# Locating remote charges from the ratio of transport to quantum lifetime

## 1. Problem

A two-dimensional hole gas in a Ge/SiGe stack lies $z_0$ = 55 nm below the dielectric. It is scattered by a sheet of random fixed charges. The distance $d$ of the sheet from the holes and its areal density $N$ are unknown.

Two lifetimes describe a hole on the Fermi circle. The quantum rate $1/\tau_q$ counts all collisions with equal weight. The transport rate $1/\tau_t$ weights a collision through the angle $\theta$ with $1-\cos\theta$. Both are quoted as mobilities,

$$\mu_q=\frac{e\tau_q}{m},\qquad \mu_t=\frac{e\tau_t}{m},\qquad R\equiv\frac{\tau_t}{\tau_q}=\frac{\mu_t}{\mu_q},$$

with $e>0$ the elementary charge and $m$ the in-plane hole mass. Formulas are in SI units.

The following values, at four hole densities $p$, are made for the exercise and rounded as data are.

| Run | $p$ (cm⁻²) | $\mu_t$ (m²/V s) | $\mu_q$ (m²/V s) |
|---|---|---|---|
| 1 | 1.00 × 10¹¹ | 460 | 5.0 |
| 2 | 1.40 × 10¹¹ | 740 | 6.2 |
| 3 | 1.80 × 10¹¹ | 1120 | 6.6 |
| 4 | 2.20 × 10¹¹ | 1480 | 7.6 |

Each entry has an independent Gaussian error, rounding included. The relative standard errors are $s_p$ = 1 % for $p$, $s_t$ = 2 % for $\mu_t$ and $s_q$ = 4 % for $\mu_q$. In addition, the four values of $\mu_q$ share one unknown scale error of standard deviation $s_c$ = 3 %.

**Tasks.** Find $d$ and $N$ with their errors. Decide whether the sheet can lie at the interface to the dielectric, $d=z_0$.

## 2. Premises

1. The holes form a layer of zero thickness at zero temperature, in one isotropic parabolic band with twofold spin degeneracy. The Fermi wave number is $k_F=\sqrt{2\pi p}$ and the density of states is $\nu=m/\pi\hbar^2$. The mass is an assumed parameter, $m$ = 0.08 $m_e$, with an assumed relative standard error $s_m$ = 10 %.
2. The scatterers are point charges of magnitude $e$, placed independently and uniformly in one plane. Their mean potential is absorbed in the band edge. Neither $d$ nor $N$ changes between runs.
3. One relative permittivity $\varepsilon$ fills all space, and no electrode takes part in the screening. We take the compiled value for Ge, $\varepsilon$ = 16.2 (Ioffe Institute, 300 K), and assume it for the whole stack at low temperature.
4. The holes screen linearly and statically, in the Thomas–Fermi approximation.
5. Rates follow from Fermi's golden rule between plane waves, with spin conserved. The sheet is the sole source of scattering.

All inferred values belong to this model.

## 3. Forward problem

**Potential.** In the plane of the holes, the potential energy due to one charge has a two-dimensional Fourier transform of magnitude

$$U_0(q)=\frac{e^2}{2\varepsilon\varepsilon_0 q}\,e^{-qd}.$$

A total potential energy $U$ induces the hole density $-\nu U$, which adds $-\nu U e^2/2\varepsilon\varepsilon_0 q$ to the potential energy. Solving for $U$ gives

$$U(q)=\frac{1}{\nu}\,\frac{e^{-qd}}{1+q\ell},\qquad \ell\equiv\frac{1}{q_{TF}}=\frac{2\pi\varepsilon\varepsilon_0\hbar^2}{me^2}.\tag{1}$$

With the assumed mass the screening length is $\ell$ = 5.36 nm.

**Rates.** For independent positions, cross terms between different charges average to zero at $q\neq0$. In a sample of area $L^2$ the mean squared matrix element is then $NU(q)^2/L^2$, whatever the signs of the charges. Elastic scattering on the Fermi circle transfers $q=2k_F\sin(\theta/2)$. The radial integral over final states is $\int k'\,\mathrm{d}k'\,\delta(E'-E)=m/\hbar^2$, so

$$\frac1{\tau_q}=\frac{2\pi}{\hbar}N\int\frac{\mathrm{d}^2k'}{(2\pi)^2}\,U^2\,\delta(E'-E)=\frac{Nm}{\pi\hbar^3}\int_0^\pi U^2\,\mathrm{d}\theta .$$

The transport rate has the extra factor $1-\cos\theta$ under the integral. Insert (1) and define the angular weight $w(\theta)=e^{-2qd}/(1+q\ell)^2$:

$$\frac1{\mu_q}=\frac{\pi\hbar N}{e}\int_0^\pi w\,\mathrm{d}\theta,\qquad \frac1{\mu_t}=\frac{\pi\hbar N}{e}\int_0^\pi(1-\cos\theta)\,w\,\mathrm{d}\theta .\tag{2}$$

Both rates are proportional to $N$, which therefore cancels from their ratio:

$$\frac1R=\langle1-\cos\theta\rangle .\tag{3}$$

Here $\langle\cdot\rangle$ is the average over $0\le\theta\le\pi$ with weight $w$. The inverse problem splits in two: $R$ fixes $d$, and then either mobility fixes $N$.

**Uniqueness.** Since $\partial w/\partial d=-2qw$,

$$\frac{\partial}{\partial d}\frac1R=-2\big[\langle q\,(1-\cos\theta)\rangle-\langle q\rangle\langle1-\cos\theta\rangle\big].$$

Both $q$ and $1-\cos\theta$ increase with $\theta$, so the bracket is positive by Chebyshev's integral inequality. Thus $R$ rises strictly with $d$, and a given ratio corresponds to at most one distance.

## 4. Distant sheet

Put

$$x=2qd,\qquad a=2k_Fd,\qquad b=2q_{TF}d=2d/\ell .$$

Then $\sin(\theta/2)=x/2a$, $1-\cos\theta=x^2/2a^2$ and $\mathrm{d}\theta=\mathrm{d}x/(a\sqrt{1-x^2/4a^2})$. Equations (2) become

$$\frac1{\mu_q}=\frac{\pi\hbar N}{e}\,\frac{J_0}{a},\qquad \frac1{\mu_t}=\frac{\pi\hbar N}{e}\,\frac{J_2}{2a^3},\qquad R=2a^2\,\frac{J_0}{J_2},\tag{4}$$

$$J_n=\int_0^{2a}\frac{x^n e^{-x}\,\mathrm{d}x}{(1+x/b)^2\sqrt{1-x^2/4a^2}} .$$

**Limit.** The exponential confines $x$ to values of order one. For $k_Fd\gg1$ and $q_{TF}d\gg1$ the denominator tends to 1 and the upper limit to infinity, so $J_n\to n!$. Hence

$$\frac1{\tau_q}=\frac{\pi\hbar N}{2mk_Fd},\qquad \frac1{\tau_t}=\frac{\pi\hbar N}{8m(k_Fd)^3},\qquad \boxed{\frac{\tau_t}{\tau_q}=(2k_Fd)^2}\tag{5}$$

In this limit the ratio contains neither $N$ nor $m$ nor $\varepsilon$. A collision deflects the hole by an angle of order $1/a$, and $a^2$ collisions fall into one transport time.

**Corrections.** Expand the reciprocal of the denominator to second order in $1/a$ and $1/b$:

$$1-\frac{2x}{b}+\frac{3x^2}{b^2}+\frac{x^2}{8a^2}.$$

Integration term by term to infinity, with $\int_0^\infty x^ne^{-x}\mathrm{d}x=n!$, gives the asymptotic series

$$J_0\simeq1-\frac2b+\frac6{b^2}+\frac1{4a^2},\qquad \frac{J_2}{2}\simeq1-\frac6b+\frac{36}{b^2}+\frac3{2a^2},$$

$$R\simeq a^2\left(1+\frac4b-\frac6{b^2}-\frac5{4a^2}\right).$$

Define the *apparent distance* $D$ as the one that (5) would assign to a given ratio. Taking the square root of the series,

$$D\equiv\frac{\sqrt R}{2k_F}\simeq d+\ell-\frac{5\ell^2}{4d}-\frac{5}{32k_F^2d}.\tag{6}$$

To first order the sheet appears one screening length farther away than it is.

To the same order $J_0=(1+2/b)^{-1}$ and $J_2/2=(1+2/b)^{-3}$, while $a(1+2/b)=2k_FD$. Both rates therefore keep their limiting form, with $D=d+\ell$ in place of $d$:

$$\frac1{\mu_q}=\frac{\pi\hbar N}{e\,(2k_FD)},\qquad \frac1{\mu_t}=\frac{\pi\hbar N}{e\,(2k_FD)^3}.\tag{7}$$

At this order $\mu_t$ depends on the sheet through the single combination $N/D^3$. Within the approximation (7), transport mobilities alone therefore fix this combination, not $N$ and $D$ separately.

## 5. Inversion

**Closed form.** Solve (7), using $k_F^2=2\pi p$:

$$D=\sqrt{\frac{\mu_t}{8\pi p\,\mu_q}},\qquad d\simeq D-\ell,\qquad N\simeq N_0\equiv\frac{e}{\pi\hbar}\,\frac{\mu_t^{1/2}}{\mu_q^{3/2}}.\tag{8}$$

Neither $D$ nor $N_0$ needs the mass or the permittivity; these enter through $\ell$. The hole density drops out of $N_0$. Inverting (6) to second order refines the distance:

$$d\simeq D-\ell+\frac{5\ell^2}{4D}+\frac{5}{32k_F^2D}.\tag{9}$$

**Full inversion.** For each run, solve (3) numerically for $d$ with the complete weight $w$. Then obtain $N$ from the first of equations (2). The columns $d$ and $N$ below are found this way.

| Run | $R$ | $D$ (nm) | $D-\ell$ (nm) | $d$ (nm) | $N_0$ (cm⁻²) | $N$ (cm⁻²) |
|---|---|---|---|---|---|---|
| 1 | 92 | 60.5 | 55.1 | 56.1 | 9.28 × 10¹⁰ | 9.36 × 10¹⁰ |
| 2 | 119 | 58.2 | 52.9 | 53.7 | 8.52 × 10¹⁰ | 8.60 × 10¹⁰ |
| 3 | 170 | 61.2 | 55.9 | 56.6 | 9.55 × 10¹⁰ | 9.61 × 10¹⁰ |
| 4 | 195 | 59.3 | 54.0 | 54.7 | 8.88 × 10¹⁰ | 8.94 × 10¹⁰ |

Over the four runs, the largest relative difference between (9) and $d$ is 0.14 %, and that between $N_0$ and $N$ is 0.93 %. The runs have the same relative errors, so we average them with equal weights:

- $\bar D$ = 59.8 nm,
- $\bar d$ = 55.3 nm,
- $\bar N$ = 9.13 × 10¹⁰ cm⁻².

## 6. Propagation of errors

Errors are propagated linearly through the closed form (8).

**One run.** Logarithmic differentiation gives

$$\delta\ln D=\tfrac12\,\delta\ln\mu_t-\tfrac12\,\delta\ln\mu_q-\tfrac12\,\delta\ln p,\qquad \delta\ln N=\tfrac12\,\delta\ln\mu_t-\tfrac32\,\delta\ln\mu_q.\tag{10}$$

Since $\ell\propto1/m$ at fixed $\varepsilon$, the distance changes by

$$\delta d=D\,\delta\ln D+\ell\,\delta\ln m.\tag{11}$$

As a check, raise $\mu_q$ of run 1 by 1 %. The full inversion lowers $d$ by 0.295 nm; equations (10) and (11) give 0.301 nm.

Independent errors add in quadrature. The relative variances of $D$ and $N$ and their relative covariance are

$$s_D^2=\tfrac14\left(s_t^2+s_q^2+s_p^2\right),\qquad s_N^2=\tfrac14s_t^2+\tfrac94s_q^2,\qquad C=\tfrac14s_t^2+\tfrac34s_q^2 .$$

For one run, $s_D$ = 2.3 % and $s_N$ = 6.1 %. The error of a single distance is $\sigma_1=\bar Ds_D$ = 1.4 nm. An error in $\mu_q$ acts three times as strongly on $\ln N$ as on $\ln D$.

**Correlation.** The correlation coefficient is $C/(s_Ds_N)$ = 0.93. It is positive because a reading of $\mu_q$ that is too low, or of $\mu_t$ that is too high, makes the sheet both more distant and denser. From (10),

$$\delta\ln\frac{N}{D^3}=-\delta\ln\mu_t+\tfrac32\,\delta\ln p .$$

The quantum mobility cancels here. One run fixes $N/D^3$ to 2.5 %, more tightly than it fixes $N$.

**Mean of four runs.** Independent errors fall by $\sqrt4=2$. The scale error of $\mu_q$ and the error of the mass shift all runs alike and do not average out. Thus

$$\sigma_d^2=\frac{\sigma_1^2}{4}+\left(\frac{\bar Ds_c}{2}\right)^2+(\ell s_m)^2,\qquad \left(\frac{\sigma_N}{\bar N}\right)^2=\frac{s_N^2}{4}+\left(\frac{3s_c}{2}\right)^2.\tag{12}$$

| Source | Error of $\bar d$ (nm) | Error of $\bar N$ (%) |
|---|---|---|
| independent errors | 0.69 | 3.0 |
| scale of $\mu_q$ | 0.90 | 4.5 |
| assumed mass | 0.54 | 0 |
| total | 1.25 | 5.4 |

The scale of $\mu_q$ is the largest contribution in both columns. Further runs with the same scale error and mass cannot bring $\sigma_d$ below 1.0 nm. Raising $m$ by $s_m$ in the full inversion of run 1 increases $d$ by 0.40 nm, so the first-order entry for the mass is on the safe side.

**Test of the density law.** By premise 2 all runs must return the same distance; in the limit (5) this is the statement $R\propto p$. Common shifts cancel from the residuals, so the test uses $\sigma_1$:

$$\chi^2=\sum_{i=1}^4\frac{(d_i-\bar d)^2}{\sigma_1^2}.$$

With three degrees of freedom, $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The data give 2.8, compatible with a single distance.

**Bias of the limiting formula.** The apparent distance $\bar D$ has the error 1.1 nm, from the first two terms of $\sigma_d^2$. It exceeds $z_0$ by 4.8 nm, or 4.3 standard errors. Equation (5) taken alone would thus place the sheet inside the dielectric, although $b$ is as large as 21. The first-order shift $\ell$ is the same at every density, so the $\chi^2$ test cannot reveal it.

The plot below shows $R$ against $p$ for a sheet at the interface, $d=z_0$ = 55 nm, with $\ell$ = 5.36 nm, together with the four runs. The data scatter about the full result (3), and the first-order form (7) lies only slightly above it. The limit (5) is proportional to $p$ just as (7) is, but its slope is too small and it passes below all four points.

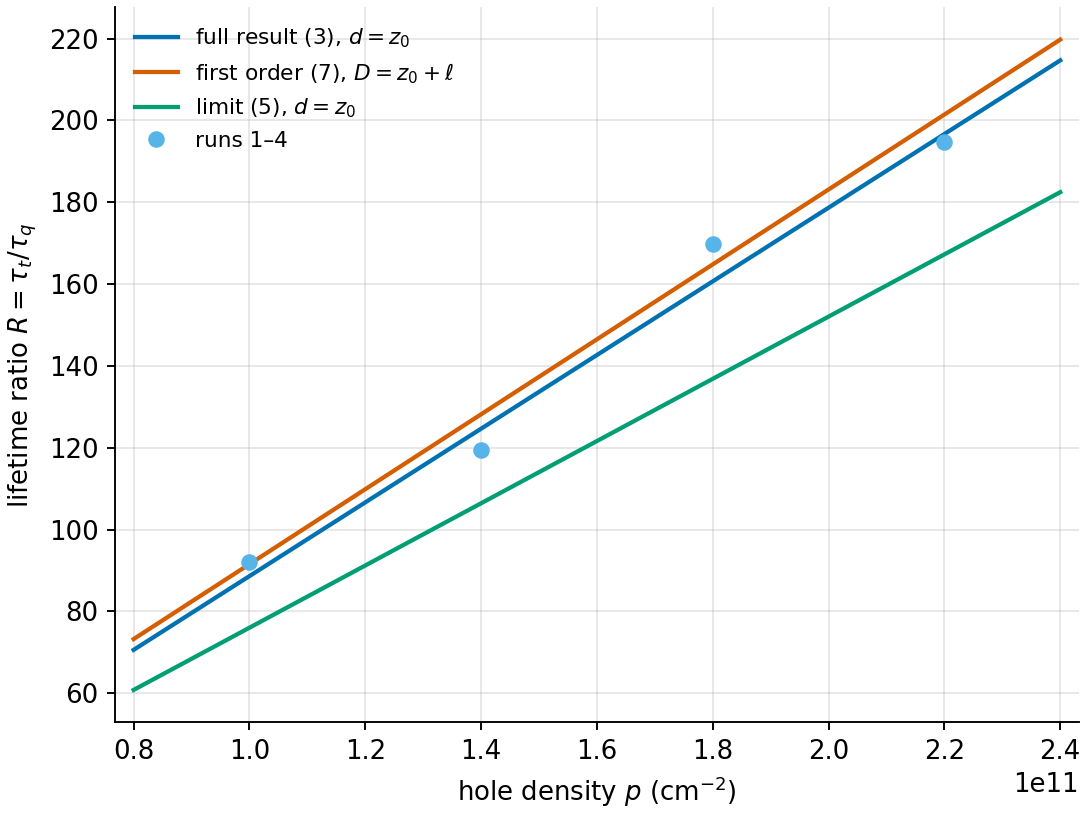

## 7. Dependence on two premises

### An isotropic scattering channel

Relax premise 5: add an independent channel that scatters isotropically at a rate independent of $p$. The angular mean of $\cos\theta$ vanishes for it, so it adds the same term $1/\mu_0$ to both inverse mobilities. In terms of the given mobilities, the ratio due to the sheet alone is

$$R_{\rm sheet}=\frac{1/\mu_q-1/\mu_0}{1/\mu_t-1/\mu_0}=R\,\frac{1-\mu_q/\mu_0}{1-\mu_t/\mu_0}.$$

For $\mu_0>\mu_t>\mu_q$ this exceeds $R$. Since the ratio rises with distance, ignoring such a channel underestimates $d$.

To first order in $1/\mu_0$, the apparent distance is lowered by the fraction $(\mu_t-\mu_q)/2\mu_0$. Let $f=\mu_{t,4}/\mu_0$ be the channel's share of the transport rate in run 4. The distances of section 5 then follow a straight line:

$$d_i=d-\tfrac12\bar Df\,u_i,\qquad u_i=\frac{\mu_{t,i}-\mu_{q,i}}{\mu_{t,4}}.$$

Errors in $u_i$ are multiplied by $f$ and drop out of a first-order treatment. With $\bar u$ the mean of the $u_i$ and $S=\sum_i(u_i-\bar u)^2$, least squares gives

$$f=-\frac{2}{\bar DS}\sum_i(u_i-\bar u)\,d_i,\qquad d=\bar d+\tfrac12\bar Df\,\bar u .$$

Both are linear in the $d_i$, and $f$ is uncorrelated with $\bar d$ because $\sum_i(u_i-\bar u)=0$. The independent errors therefore give

$$\sigma_f=\frac{2s_D}{\sqrt S},\qquad \operatorname{var}d=\sigma_1^2\left(\frac14+\frac{\bar u^2}{S}\right).$$

The result is $f$ = 0.01 ± 0.09, compatible with zero. With the two common errors of (12) added, the distance becomes 55.5 ± 2.1 nm. The third parameter moves the estimate by less than $\sigma_d$ and enlarges its error by the factor 1.7.

### A step in permittivity

Relax premise 3 instead: let a half-space of permittivity $\varepsilon_1$ begin at the plane of the charges, and put $\lambda=(\varepsilon-\varepsilon_1)/(\varepsilon+\varepsilon_1)$. By the method of images, $U_0$ gains the factor $1+\lambda$, and the interaction between holes gains the factor $1+\lambda e^{-2qd}$. Equation (1) becomes

$$U(q)=\frac1\nu\,\frac{(1+\lambda)\,e^{-qd}}{1+\lambda e^{-2qd}+q\ell}.$$

For $a,b\to\infty$, expansion in powers of $\lambda e^{-x}$ gives

$$J_n=(1+\lambda)^2\int_0^\infty\frac{x^ne^{-x}\,\mathrm{d}x}{(1+\lambda e^{-x})^2}=(1+\lambda)^2\,n!\sum_{j=1}^\infty\frac{(-\lambda)^{j-1}}{j^n}.$$

With the dilogarithm $\mathrm{Li}_2(y)=\sum_{j\ge1}y^j/j^2$, equation (4) yields

$$R=(2k_Fd)^2\,G,\qquad G=\frac{\lambda}{-(1+\lambda)\,\mathrm{Li}_2(-\lambda)}.$$

The ratio is still independent of $N$ and proportional to $p$, and $G\to1$ for $\lambda\to0$. An assumed $\varepsilon_1$ = 8 gives $\lambda$ = 0.339 and $G$ = 0.807. In this limit a sheet at $z_0$ appears closer by $z_0(1-\sqrt G)$ = 5.6 nm, which is more than $\sigma_d$. Because $G$ does not depend on $p$, the limiting ratio cannot separate $G$ from $d$. The permittivities are thus an input to the inversion, and the error (12) is conditional on premise 3.

## 8. Consistency and result

Return to premises 1–5. The expansion of section 4 requires large $a$ and $b$. With $\bar d$, the smallest value of $a$ is 8.8, in run 1, and $b$ = 21.

Linear screening requires the induced density fluctuation to be small against $p$. To first order in $q\ell$, each charge induces a density whose transform has magnitude $\nu U=e^{-qD}$. Independent charges then give

$$\overline{\delta p^2}=N\int\frac{\mathrm{d}^2q}{(2\pi)^2}\,e^{-2qD}=\frac{N}{8\pi D^2}.$$

The root-mean-square fluctuation is 10 % of the lowest hole density.

The golden rule treats collisions as separate events, which requires the free path $v_F\tau_q=\hbar k_F\mu_q/e$, with $v_F$ the Fermi velocity, to exceed the range $D$ of the potential. The shortest path, in run 1, is 261 nm, or 4.4 times $\bar D$.

**Result.** Within premises 1–5, the data give

- a distance $d$ = 55.3 ± 1.2 nm,
- a charge density $N$ = 9.1 × 10¹⁰ cm⁻², with a relative standard error of 5.4 %.

The distance differs from $z_0$ = 55 nm by less than one standard error. The data are compatible with a sheet of charges at the interface to the dielectric.